One-dimensional test crystal, period $L=6$ bohr, independent electrons in the potential $-2V\cos(Gx)$ with $V=0.15$ Ry and $G=2\pi/L$. I push the whole lattice along slowly at velocity $v$ and count the charge that crosses a plane per period travelled. In an insulator this is the sum of the Born effective charges $Z_j^*$, the polarization response to moving each sublattice $j$. The potential stays the same while I change the filling $N$, and the nuclear charge is always matched to it.

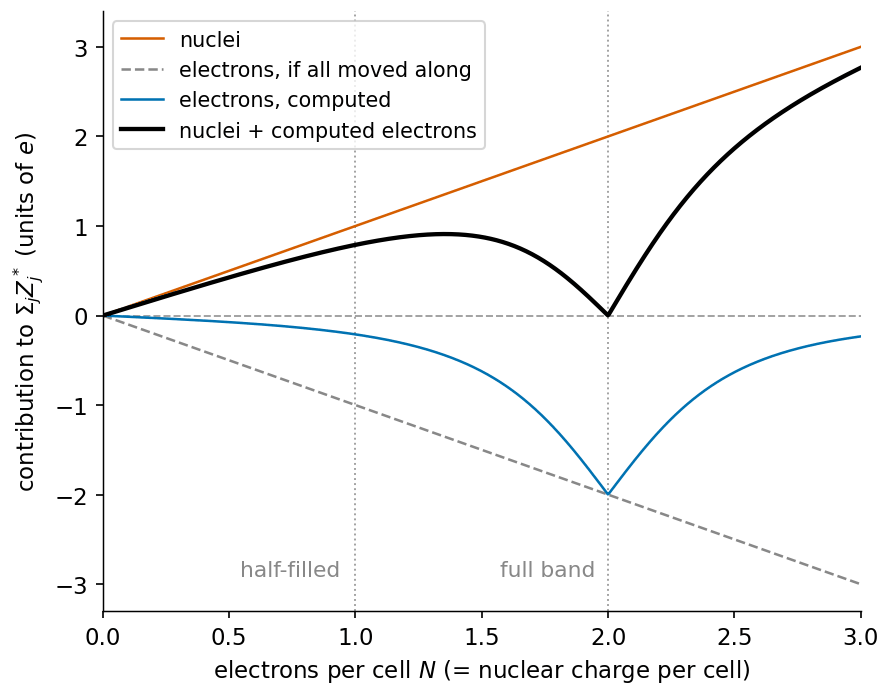

**Orange and dashed.** The nuclei carry $+N$ by construction. The dashed line is what the electrons must deliver to cancel them. Neutrality fixes both lines, and neither knows anything about bands.

**Blue.** This is what the electrons actually deliver. Apart from the empty cell, it reaches the dashed line at one filling only. What I hadn't expected is the stretch to the right of that point. I keep adding electrons, and the electronic transport shrinks. The added electrons must be running against the lattice.

Then a second thing: fold the page along the "full band" line. The two halves of the blue curve nearly coincide, out to the ends at $N=1$ and $N=3$. Taking electrons out of the lower band spoils the transport just as much as putting them into the upper one.

Suspicion: a single Bragg gap does all of this. Test it with two plane waves.

In Rydberg units ($\hbar=1$, $2m=1$), with crystal momentum conserved, the number of electrons carried per cell is

$$C=N-\frac{L}{\pi}\,\varepsilon'(k_F),\qquad k_F=\frac{NG}{4},$$

where $\varepsilon'$ is the band slope at the Fermi point; blue is $-C$. At a distance $q$ from the zone edge, two waves give

$$\varepsilon=\frac{G^2}{4}+q^2\mp\sqrt{V^2+G^2q^2}.$$

The $q^2$ term is the free-electron part, and its slope cancels against the change in $N$. What remains depends only on the distance from the full band, $x=|N-2|$:

$$C=2\left[1-\frac{x}{\sqrt{x^2+x_0^2}}\right],\qquad x_0=\frac{4V}{G^2}.$$

So the mirror symmetry comes out, and the width of the dip measures the gap. $C$ falls to 1 at $x=x_0/\sqrt3$. Laying a ruler across the blue dip at height $-1$, I get a full width of about 0.6, hence $x\approx0.3$. With $G^2=1.097$ bohr$^{-2}$,

$$V=\frac{\sqrt3\,G^2x}{4}\approx\frac{1.732\times1.097\times0.3}{4}\approx0.14\ \text{Ry}.$$

I put in 0.15. Good enough for a ruler.

Far from the gap the two-wave formula should wear out. At half filling, $x=1$ and $x_0=0.547$, so it predicts $C=0.25$. The blue curve is slightly shallower there. The calculation has seven plane waves, and the formula leaves out five of them.

**The backward electrons.** The same ruler reading says that 0.3 electrons added above the gap undo the transport of one whole electron. On average each moves at about $-3.3v$. Right at the band edge the formula gives

$$\frac{dC}{dN}=-\frac{G^2}{2V}=-\frac{1.097}{0.30}=-3.66 .$$

That is the effective mass at work. A pair of electrons at $\pm k$ has mean laboratory velocity $v(1-m/m^*)$. Above the gap $m^*$ is small and positive, so the bracket is strongly negative. Just below the gap $m^*$ is negative, and the bracket is $+3.66$: the topmost electrons of the full band outrun the lattice. They make up for the ones near the band bottom, which lag behind. A full band keeps pace with the nuclei as a whole, though hardly any pair in it does so individually.

**Black.** Adding orange to blue adds a slope of 1 everywhere, and this is what makes the cusp lopsided. Its two slopes should be

$$1-3.66=-2.66\quad\text{and}\quad 1+3.66=+4.66 .$$

Check on the right-hand branch: at $N=2.1$ the black curve should stand just under 0.5. It does.

So the slope of the black curve is $m/m^*$ at the Fermi point, at every filling. Its maximum, left of the cusp, then marks the inflection point of the lower band, where the mass changes sign. I can find that filling without plotting a band structure.

Away from the full band, black is no longer a sum of Born charges in the strict sense. It is the net charge transported when the lattice moves slowly compared with the gap, but fast compared with scattering; it is also the Drude weight, in units where free electrons would give $N$.

For doped samples: the cusp is a minimum, so both kinds of doping leave a positive remainder. With 0.01 carriers per cell, the edge slopes give $+0.047$ for electrons and $+0.027$ for holes. The sign of the violation can't tell me which carriers I have. Its size can, if I know the doping level and the two masses.